Dear colleague,

Suppose your ISO 6 room holds silica dust exactly at its class limit. You change one thing: the largest particles go, the smallest go, the size law steepens, or the room becomes ISO 5. How do the total surface area and volume of the airborne dust respond? I will predict each answer by reasoning, then calculate it.

**The model**

Let $N(>d)$ be the number of particles larger than $d$ per volume of air. For class number $M$ I take

$$N(>d)=10^{M}\,\mathrm{m^{-3}}\left(\frac{d_0}{d}\right)^{s}=K d^{-s},$$

with $d_0$ = 0.1 µm and $s$ = 2.08. The particles are smooth spheres with diameters from $d_1=d_0$ to $d_2$ = 5 µm, and their assumed density is 2.2 g/cm³. Particles outside this range are not counted in the totals.

The number per unit diameter is $-dN/dd=Ks\,d^{-s-1}$. Each sphere has area $\pi d^2$ and volume $\pi d^3/6$. Integration from $d_1$ to $d_2$ gives, per volume of air and for $2<s<3$,

$$A=\pi K s\,\frac{d_1^{2-s}-d_2^{2-s}}{s-2},\qquad
V=\pi K s\,\frac{d_2^{3-s}-d_1^{3-s}}{6(3-s)}.$$

For your room this gives $A$ = 0.219 mm² and $V$ = 4.21 × 10⁴ µm³ per cubic metre of air. The dust mass is 92.6 ng per cubic metre. At fixed density, mass changes by the same percentage as volume.

**First, by reasoning**

The two integrands share one factor:

$$\frac{dA}{d\ln d}=\pi K s\,d^{2-s},\qquad \frac{dV}{dd}=\frac{\pi}{6}K s\,d^{2-s}.$$

From $d_1$ to $d_2$ this factor falls to 0.731 of its starting value. As a first estimate, treat it as constant. Area is then spread evenly over the *logarithm* of diameter, and volume evenly over *diameter itself*. Write $r=d_2/d_1$.

1. **Remove everything above $d_2/2$.** Both totals fall. Area loses the share $\ln 2/\ln r$, and volume loses $(r/2)/(r-1)$, about half. Because the true factor decreases with size, the upper end holds less than its even share, so both estimates are slightly too large.

2. **Remove everything below $2d_1$, with $K$ unchanged.** Area again loses about $\ln 2/\ln r$, but volume loses only about $1/(r-1)$. The lower end holds more than its even share, so these estimates are too small.

3. **Raise $s$ by 0.1, holding $N(>d_0)$ fixed.** With $u=d/d_0$, the number per unit diameter is proportional to $s\,u^{-s-1}$, and the derivative of its logarithm with respect to $s$ is $1/s-\ln u$. For an infinitesimal rise in $s$, the number per unit diameter increases below $d_0e^{1/s}$ = 0.162 µm and decreases above it. To first order in $\Delta s$,

$$\Delta\ln A=\Delta s\left(\frac1s-\langle\ln u\rangle_A\right),\qquad
\Delta\ln V=\Delta s\left(\frac1s-\langle\ln u\rangle_V\right),$$

where the averages are weighted by area and by volume. The even distributions give $\langle\ln u\rangle_A=\tfrac12\ln r$ and $\langle\ln u\rangle_V=r\ln r/(r-1)-1$. Both exceed $1/s$, so both totals fall. Volume falls more, because its weighting favours larger particles.

4. **Go from ISO 6 to ISO 5, with $s$, $d_1$ and $d_2$ fixed.** $K$ falls tenfold. Both totals are proportional to $K$, so each falls tenfold.

**Then, by calculation**

The estimates use the even distributions; for the third change I exponentiate the first-order logarithmic change. The calculated columns use the full formulas for $A$ and $V$. All entries are percentage changes from the original room.

| Change | Area, estimated | Area, calculated | Volume, estimated | Volume, calculated |
|---|---:|---:|---:|---:|
| Upper limit halved to 2.50 µm | −17.7 | −15.5 | −51.0 | −48.5 |
| Lower limit doubled to 0.200 µm | −17.7 | −20.1 | −2.04 | −2.51 |
| Exponent raised to 2.18 | −13.7 | −12.4 | −22.2 | −21.6 |
| ISO 6 to ISO 5 | −90 | −90 | −90 | −90 |

Every predicted sign is confirmed, and the corrections to the first two estimates go the way the decreasing factor requires.

The first row also separates counting from weighing. The particles removed there make up 0.0945 % of the number in the original range, yet they carry 48.5 % of its volume. So if you want less silica mass and may remove just one factor of two in diameter at either end, take the upper end: it removes 48.5 % of the mass, against 2.51 % at the lower end. If you want less silica area under the same restriction, take the lower end: it removes 20.1 % of the area, against 15.5 % at the upper end.

The area curve is nearly straight on a logarithmic diameter axis. Each curve gives the share of the original room's total number, area or volume that lies in particles smaller than $d$, with $s$ = 2.08, $d_1$ = 0.1 µm and $d_2$ = 5 µm; the vertical lines mark the two cuts. Below $2d_1$ the volume has barely begun to accumulate, while above $d_2/2$ it gains almost half its total, although the number is already nearly complete.

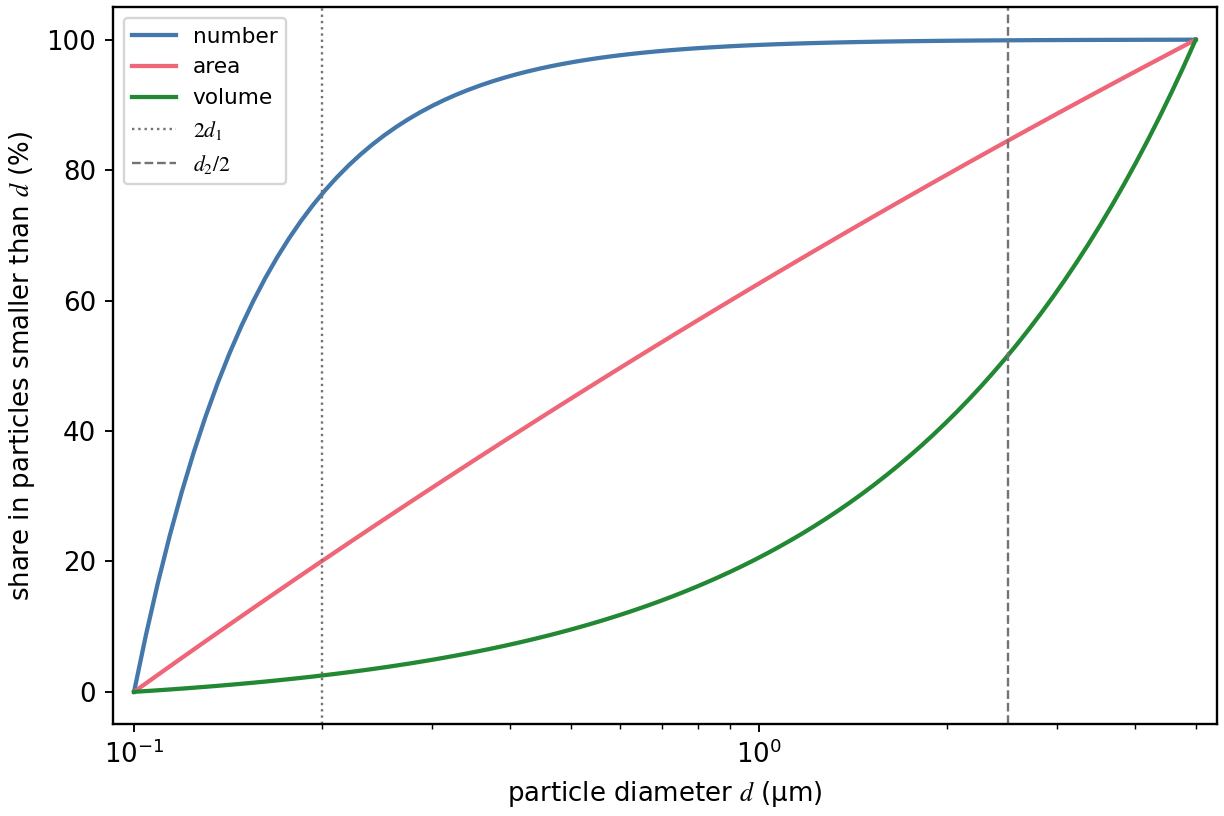

